# Electrostatic interaction of two frozen screened atoms

## Statement

Let two neutral atoms, $i=1,2$, have nuclear charges $Z_iq$, where $q$ is the elementary charge. Let each isolated atom produce, at a distance $s$ from its nucleus, the electrostatic potential

$$\phi_i(s)=\frac{Z_iq}{4\pi\varepsilon_0}\,\frac{e^{-k_is}}{s},\qquad k_i>0. \tag{1}$$

If the charge distributions are held rigid, the electrostatic interaction energy at a nuclear separation $r>0$ is, for $k_1\ne k_2$,

$$V(r)=\frac{A}{r}\,\frac{k_1^2e^{-k_1r}-k_2^2e^{-k_2r}}{k_1^2-k_2^2},\qquad A=\frac{Z_1Z_2q^2}{4\pi\varepsilon_0}. \tag{2}$$

For equal screening constants, $k_1=k_2=k$, it is

$$V(r)=\frac{A}{r}\left(1-\frac{kr}{2}\right)e^{-kr}. \tag{3}$$

This interaction has four further properties.

1. The energy changes sign once, at a separation $r_0$, and is negative for $r>r_0$. For equal screening constants $r_0=2/k$.
2. The energy has a single minimum, at $r_m>r_0$. The force is repulsive for $r<r_m$ and attractive for $r>r_m$. For equal screening constants $r_m=(1+\sqrt3)/k$.
3. The integral of $V$ over all relative positions of the atoms is zero. This follows from neutrality and does not depend on the exponential form of the screening.
4. A repulsion beyond $r_m$ has to come from terms other than the frozen electrostatic energy. If kinetic and exchange energies are assigned by the local electron-gas formulas, overlap of the clouds gives a positive kinetic term and a negative exchange term.

## Premises and conventions

SI units are used; the Gaussian forms follow on replacing $4\pi\varepsilon_0$ by 1. The results hold for all $r>0$ under these premises.

- **P1. Electrostatics.** The nuclei are point charges and the electrons form continuous clouds. All charges interact by Coulomb's law in vacuum.
- **P2. Isolated atoms.** Each atom is spherical and has the potential (1), with a given screening length $1/k_i$.
- **P3. Frozen clouds.** Each cloud is carried rigidly with its nucleus, without polarisation or transfer of charge. Where the clouds overlap, their densities add.
- **P4. Zero and signs.** The interaction energy is the energy at separation $r$ minus the energy at infinite separation. The radial force is $F=-dV/dr$, and $F>0$ means repulsion.

A fifth premise, needed for the kinetic and exchange terms, is stated in Step 8.

## Proof

### Step 1. The charge distribution of one atom

By Gauss's law and spherical symmetry, the charge inside a sphere of radius $s$ about nucleus $i$ is

$$Q_i(s)=-4\pi\varepsilon_0s^2\,\frac{d\phi_i}{ds}=Z_iq\,(1+k_is)\,e^{-k_is}.$$

As $s\to0$ this tends to $Z_iq$, the charge of the nucleus. As $s\to\infty$ it tends to zero, so the atom is neutral. A shell of thickness $ds$ holds the charge $dQ_i=-q\,n_i(s)\,4\pi s^2ds$, where $n_i$ is the number density of electrons. Since $dQ_i/ds=-Z_iq\,k_i^2s\,e^{-k_is}$,

$$n_i(s)=\frac{Z_ik_i^2}{4\pi}\,\frac{e^{-k_is}}{s}. \tag{4}$$

This density is positive and decreases monotonically with $s$. It contains $Z_i$ electrons, because

$$\int_0^\infty k_i^2\,s\,e^{-k_is}\,ds=1. \tag{5}$$

The full charge density of the atom, referred to its own nucleus, is therefore

$$\rho_i(\mathbf s)=Z_iq\,\delta(\mathbf s)-q\,n_i(s).$$

### Step 2. The interaction energy as an integral

Place nucleus 2 at the origin and nucleus 1 at $\mathbf r$. A point $\mathbf s$ then lies at distance $s$ from nucleus 2 and at distance $t=|\mathbf s-\mathbf r|$ from nucleus 1.

By P3 the total charge density is the sum of the two atomic densities. The Coulomb energy is quadratic in the density, so it consists of two self-energies and a cross term. The self-energies do not change when an atom is translated rigidly, and P4 removes them, together with the infinite constants that belong to the point nuclei. The cross term is the energy of the charges of atom 2 in the potential of atom 1:

$$V(r)=\int\rho_2(\mathbf s)\,\phi_1(|\mathbf s-\mathbf r|)\,d^3s. \tag{6}$$

For more than two frozen atoms the same expansion gives one such term for each pair, so the electrostatic interaction is pairwise additive.

Insert (1) and the density of Step 1 into (6). The delta function picks out $\phi_1(r)$, and the cloud leaves a two-centre integral:

$$V(r)=A\left[\frac{e^{-k_1r}}{r}-k_2^2\,I(r)\right],\qquad I(r)=\frac1{4\pi}\int\frac{e^{-k_2s}}{s}\,\frac{e^{-k_1t}}{t}\,d^3s. \tag{7}$$

The first term is the positive energy of nucleus 2 in the potential of atom 1. The second is the energy of cloud 2 in that potential, and it is negative because the integrand of $I$ is positive.

### Step 3. The two-centre integral

Let $\theta$ be the angle between $\mathbf s$ and $\mathbf r$, so that $t^2=r^2+s^2-2rs\cos\theta$. At fixed $s$, differentiation gives $t\,dt=rs\sin\theta\,d\theta$. After integration over the azimuth the volume element $2\pi s^2\sin\theta\,d\theta\,ds$ becomes

$$d^3s\;\to\;\frac{2\pi}{r}\,s\,t\,ds\,dt,\qquad |r-s|\le t\le r+s. \tag{8}$$

The factor $st$ cancels both denominators in (7). The integral over $t$ is then elementary:

$$I(r)=\frac1{2r}\int_0^\infty ds\,e^{-k_2s}\int_{|r-s|}^{r+s}e^{-k_1t}\,dt=\frac1{2k_1r}\int_0^\infty e^{-k_2s}\left[e^{-k_1|r-s|}-e^{-k_1(r+s)}\right]ds.$$

Split the first exponential in the bracket at $s=r$, where $r-s$ changes sign. This gives $I=(I_a+I_b-I_c)/(2k_1r)$, and for $k_1\neq k_2$ the three pieces are

$$I_a=\int_0^r e^{-k_2s}e^{-k_1(r-s)}\,ds=\frac{e^{-k_2r}-e^{-k_1r}}{k_1-k_2},$$

$$I_b=\int_r^\infty e^{-k_2s}e^{-k_1(s-r)}\,ds=\frac{e^{-k_2r}}{k_1+k_2},$$

$$I_c=\int_0^\infty e^{-k_2s}e^{-k_1(r+s)}\,ds=\frac{e^{-k_1r}}{k_1+k_2}.$$

Both $I_a$ and $I_b-I_c$ are proportional to $e^{-k_2r}-e^{-k_1r}$. Their coefficients add to

$$\frac1{k_1-k_2}+\frac1{k_1+k_2}=\frac{2k_1}{k_1^2-k_2^2},$$

and hence

$$I(r)=\frac{e^{-k_2r}-e^{-k_1r}}{(k_1^2-k_2^2)\,r}. \tag{9}$$

### Step 4. Unequal and equal screening constants

Substitute (9) into (7) and use a common denominator:

$$V(r)=\frac Ar\,\frac{(k_1^2-k_2^2)\,e^{-k_1r}-k_2^2e^{-k_2r}+k_2^2e^{-k_1r}}{k_1^2-k_2^2}.$$

The two terms in $k_2^2e^{-k_1r}$ cancel, which proves (2). Interchanging the atoms reverses the signs of both numerator and denominator of (2), so the result does not depend on which atom was taken as the source of the potential.

For $k_1=k_2=k$ the integrand of $I_a$ is the constant $e^{-kr}$, so $I_a=re^{-kr}$, while $I_b=I_c$. Then $I=e^{-kr}/(2k)$, and (7) becomes

$$V(r)=\frac{A\,e^{-kr}}{r}-\frac{Ak}{2}\,e^{-kr}, \tag{10}$$

which is (3). The same expression is the limit of (2). The fraction in (2) is a difference quotient of $k^2e^{-kr}$ with respect to $k^2$, and it tends to

$$\frac{d}{d(k^2)}\left(k^2e^{-kr}\right)=\frac1{2k}\left(2k-k^2r\right)e^{-kr}=\left(1-\frac{kr}2\right)e^{-kr}.$$

Thus $V$ is continuous in the screening constants at $k_1=k_2$.

### Step 5. The four Coulomb terms and the limiting forms

Subtracting the nuclear potential from (1) leaves the potential of cloud $i$ alone, $-Z_iq\,(1-e^{-k_is})/(4\pi\varepsilon_0s)$. The repulsion of the two nuclei, and the sum of the two attractions between a nucleus and the opposite cloud, are therefore

$$V_{nn}=\frac Ar,\qquad V_{nc}=-\frac Ar\left(1-e^{-k_1r}\right)-\frac Ar\left(1-e^{-k_2r}\right).$$

What remains of (2) is the repulsion of the two clouds:

$$V_{cc}=V-V_{nn}-V_{nc}=\frac Ar\left[1-\frac{k_1^2e^{-k_2r}-k_2^2e^{-k_1r}}{k_1^2-k_2^2}\right].$$

At large $r$ the Coulomb tails $A/r$, $-2A/r$ and $A/r$ cancel, leaving the exponential terms. If $k_1>k_2$, the more slowly decaying exponential in (2) has a negative coefficient, and

$$V(r)\sim-\frac{k_2^2}{k_1^2-k_2^2}\,\frac{A\,e^{-k_2r}}{r}\qquad(r\to\infty).$$

At small $r$, the numerator of (2) expands as $(k_1^2-k_2^2)-(k_1^3-k_2^3)\,r+O(r^2)$. Dividing by the denominator gives

$$V(r)=\frac Ar-A\left(k_1+k_2-\frac{k_1k_2}{k_1+k_2}\right)+O(r).$$

The leading term is the bare nuclear repulsion. In the constant, $-A(k_1+k_2)$ is the limit of $V_{nc}$ and $Ak_1k_2/(k_1+k_2)$ is the limit of $V_{cc}$. For equal screening constants the constant is $-3Ak/2$.

Finally, as $k_2\to0$ at fixed $r$, cloud 2 spreads to infinity and (2) reduces to $Ae^{-k_1r}/r$. The simple screened Coulomb form is thus the interaction of one screened atom with a bare nucleus.

### Step 6. The zero and the minimum

By the symmetry of (2), unequal constants may be labelled so that $k_1>k_2$. The denominator is then positive. The ratio of the two terms in the numerator is $(k_1/k_2)^2e^{-(k_1-k_2)r}$, which falls monotonically from a value above 1 to zero. It passes through 1 once, at

$$r_0=\frac{2\ln(k_1/k_2)}{k_1-k_2}. \tag{11}$$

Hence $V>0$ for $r<r_0$ and $V<0$ for $r>r_0$.

Differentiating (2) gives the force,

$$F(r)=\frac A{r^2}\,\frac{k_1^2(1+k_1r)\,e^{-k_1r}-k_2^2(1+k_2r)\,e^{-k_2r}}{k_1^2-k_2^2}.$$

It has the sign of the logarithm of the ratio of the two terms in its numerator,

$$g(r)=2\ln\frac{k_1}{k_2}+\ln\frac{1+k_1r}{1+k_2r}-(k_1-k_2)\,r.$$

This function is positive at $r=0$ and tends to $-\infty$ at large $r$. Its derivative is

$$g'(r)=(k_1-k_2)\left[\frac1{(1+k_1r)(1+k_2r)}-1\right]<0\qquad(r>0),$$

so it has a single zero $r_m$. There the force changes from repulsive to attractive and $V$ has its minimum. At $r=r_0$ the first and last terms of $g$ cancel by (11), and the middle term is positive. Therefore $r_m>r_0$.

For equal screening constants put $x=kr$. Equation (3) and its derivative read

$$V=Ak\left(\frac1x-\frac12\right)e^{-x},\qquad F=Ak^2\,\frac{2+2x-x^2}{2x^2}\,e^{-x}. \tag{12}$$

The energy vanishes at $x=2$. The force vanishes at the roots of $x^2-2x-2=0$, of which $x=1+\sqrt3$ is the positive one. With $1/(1+\sqrt3)=(\sqrt3-1)/2$,

$$r_0=\frac2k,\qquad r_m=\frac{1+\sqrt3}{k},\qquad V(r_m)=-\left(1-\frac{\sqrt3}2\right)e^{-(1+\sqrt3)}\,Ak. \tag{13}$$

Numerically, $kr_m$ = 2.732 and the depth of the well is 0.00872 times $Ak$. Between $r_0$ and $r_m$ the energy is negative while the force is still repulsive. This proves properties 1 and 2.

The energy crosses zero once, passes through a single minimum and approaches zero from below, whether the screening constants are equal or not. The curves show (3) and (2) in units of $Ak$ for $k_1/k_2=1$, 2 and 4, with $k=\sqrt{k_1k_2}$ held fixed. Of the three wells, that for equal constants is the deepest, with the depth 0.00872 $Ak$; the vertical lines mark its $r_0$ and $r_m$.

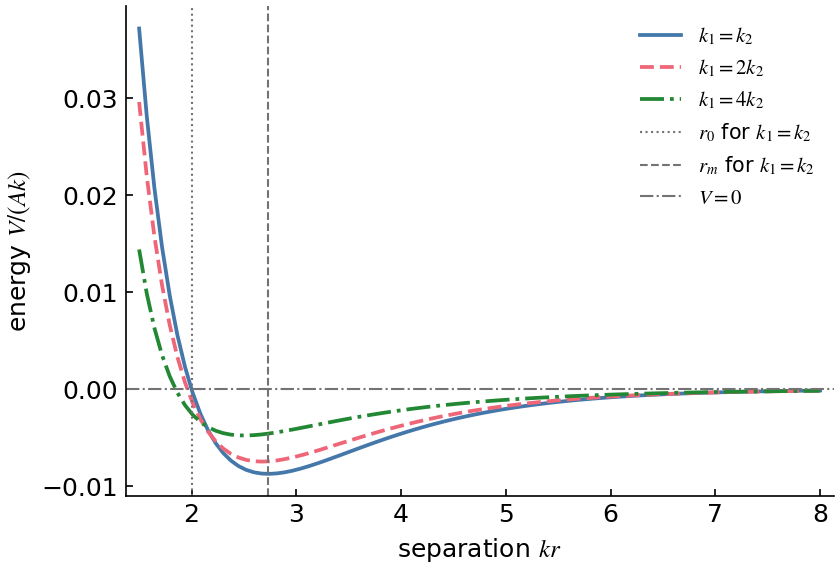

### Step 7. The vanishing volume integral

Integrate (6) over all positions $\mathbf r$ of atom 1. The potential $\phi_1$ is absolutely integrable, and the positive and negative charges of atom 2 are each finite. Fubini's theorem therefore allows the order of integration to be exchanged. The integral of $\phi_1(|\mathbf s-\mathbf r|)$ over $\mathbf r$ does not depend on $\mathbf s$, so

$$\int V\,d^3r=\left(\int\rho_2\,d^3s\right)\left(\int\phi_1\,d^3t\right)=0, \tag{14}$$

because atom 2 is neutral. Equation (2) agrees with this: by (5), the two terms of its numerator contribute $+4\pi A/(k_1^2-k_2^2)$ and $-4\pi A/(k_1^2-k_2^2)$ to the integral.

The argument for (14) used neutrality and integrability, and made no use of the exponential form. For any pair of frozen neutral spherical atoms with absolutely integrable potentials, the positive energy near $r=0$ must be balanced by negative energy at other separations. Now an interaction that vanishes at infinity and is repulsive at every separation is positive everywhere, since $V(r)=\int_r^\infty F\,dr'$. No other choice of screening function within this class can therefore make the frozen electrostatic force repulsive at every separation. This proves property 3 and, with Step 6, the first part of property 4.

### Step 8. Kinetic and exchange terms

**P5. Local electron gas.** Each volume element is assigned the kinetic energy (Thomas–Fermi) and exchange energy (Dirac) of a uniform, spin-unpolarised, nonrelativistic electron gas in its ground state at the local density $n$:

$$T=C_K\int n^{5/3}\,d^3s,\qquad C_K=\frac3{10}\,(3\pi^2)^{2/3}\,\frac{\hbar^2}{m_e},$$

$$E_x=-C_x\int n^{4/3}\,d^3s,\qquad C_x=\frac34\left(\frac3\pi\right)^{1/3}\frac{q^2}{4\pi\varepsilon_0}.$$

Here $m_e$ is the electron mass. With $n=n_1+n_2$ from P3, and with the values for the separated atoms subtracted according to P4, the contributions to the interaction are

$$\Delta T=C_KD_{5/3},\qquad \Delta E_x=-C_xD_{4/3},\qquad D_p=\int\left[(n_1+n_2)^p-n_1^p-n_2^p\right]d^3s. \tag{15}$$

At each point let $n_>$ be the larger and $n_<$ the smaller of the two densities, and put $y=n_</n_>$, so that $0<y\le1$. The integrand of $D_p$ is $n_>^p\,h(y)$, with

$$h(y)=(1+y)^p-1-y^p,\qquad h''(y)=p(p-1)\left[(1+y)^{p-2}-y^{p-2}\right].$$

For $1<p<2$ the second derivative is negative, so $h$ is concave. It has $h(0)=0$, $h'(0)=p$ and $h(1)=2^p-2$. A concave function lies above its chord and below its tangent, which gives $(2^p-2)\,y\le h(y)\le p\,y$. Multiplying by $n_>^p$ and integrating,

$$(2^p-2)\,M_p\le D_p\le p\,M_p,\qquad M_p=\int n_>^{\,p-1}\,n_<\,d^3s. \tag{16}$$

The lower bound is positive for both exponents, so $\Delta T>0$ and $\Delta E_x<0$ at every separation. The kinetic term raises the energy and the exchange term lowers it further. This completes the proof of property 4.

For identical atoms, with common $Z$ and $k$, the bounds reduce to a single integral. Since (4) decreases with distance, $n_>$ belongs to the nearer nucleus, and the half-spaces on the two sides of the mid-plane contribute equally. In the half-space $s\le t$, the variable $t$ in (8) runs from $\max(s,\,r-s)$ to $r+s$. Insert (4), integrate over $t$, double the result, and put $u=ks$ and $x=kr$:

$$M_p=\left(\frac Z{4\pi}\right)^{p}k^{3p-3}\,\frac{4\pi}{x}\,J_p(x),$$

$$J_p(x)=\int_0^\infty u^{2-p}\,e^{-(p-1)u}\left[e^{-\max(u,\;x-u)}-e^{-(x+u)}\right]du. \tag{17}$$

## Numerical illustration: a Si–Si pair in a silicon crystal

Take a neutral silicon projectile and a silicon atom of the lattice, with $Z_1=Z_2$ = 14. Both are modelled by (1), with an assumed screening length $1/k$ = 0.02 nm. The model crystal has an assumed nearest-neighbour distance $d$ = 0.24 nm. The lengths and energies below rest on these assumed parameters and are those of the model. By the pairwise additivity of Step 2, the electrostatic energy of the pair is given by (3) whatever the positions of the other frozen atoms.

The coupling constant is $A$ = 282 eV nm, and the energy scale is $Ak$ = 14.1 keV. By (13), the energy changes sign at $r_0$ = 0.0400 nm and reaches its minimum, −123 eV, at $r_m$ = 0.0546 nm. Both separations are less than $d/2$. The table lists the two terms of (10), which are the energies of nucleus 2 and of cloud 2 in the potential of atom 1, and their sum. Its last row is for $r=d$.

| $kr$ | $r$ (nm) | Nucleus term (eV) | Cloud term (eV) | $V$ (eV) |
|---|---|---|---|---|
| 1/2 | 0.0100 | 1.71 × 10⁴ | −4280 | 1.28 × 10⁴ |
| 1 | 0.0200 | 5190 | −2600 | 2600 |
| 2 | 0.0400 | 955 | −955 | 0 |
| $1+\sqrt3$ | 0.0546 | 336 | −459 | −123 |
| 4 | 0.0800 | 64.6 | −129 | −64.6 |
| 12 | 0.24 | 0.00723 | −0.0434 | −0.0361 |

Let the projectile arrive head-on with a laboratory energy $E$ = 10 keV, and treat the pair as two free classical particles of equal mass interacting through $V$, with the target initially at rest. The energy in the centre-of-mass frame is then $E/2$, and by (12) the turning point satisfies

$$\left(\frac1x-\frac12\right)e^{-x}=\frac{E}{2Ak}.$$

The root is $x$ = 0.784, a closest approach of 0.0157 nm. Because $V$ falls monotonically from infinity to zero on $0<r\le r_0$ and is negative beyond, the head-on turning point lies inside $r_0$ for every positive energy. On its way in, the projectile is attracted until it reaches $r_m$ and repelled from there to the turning point.

At $r=r_m$, numerical integration of (17) gives $J_{5/3}$ = 0.144 and $J_{4/3}$ = 0.280. By (15) and (16), the kinetic term lies between 509 eV and 722 eV, and the exchange term lies between −106 eV and −41.2 eV. The sum $V+\Delta T+\Delta E_x$ therefore lies between 280 eV and 558 eV. The lower bound is positive: at the bottom of the electrostatic well of this model pair, the kinetic term outweighs the electrostatic and exchange terms together.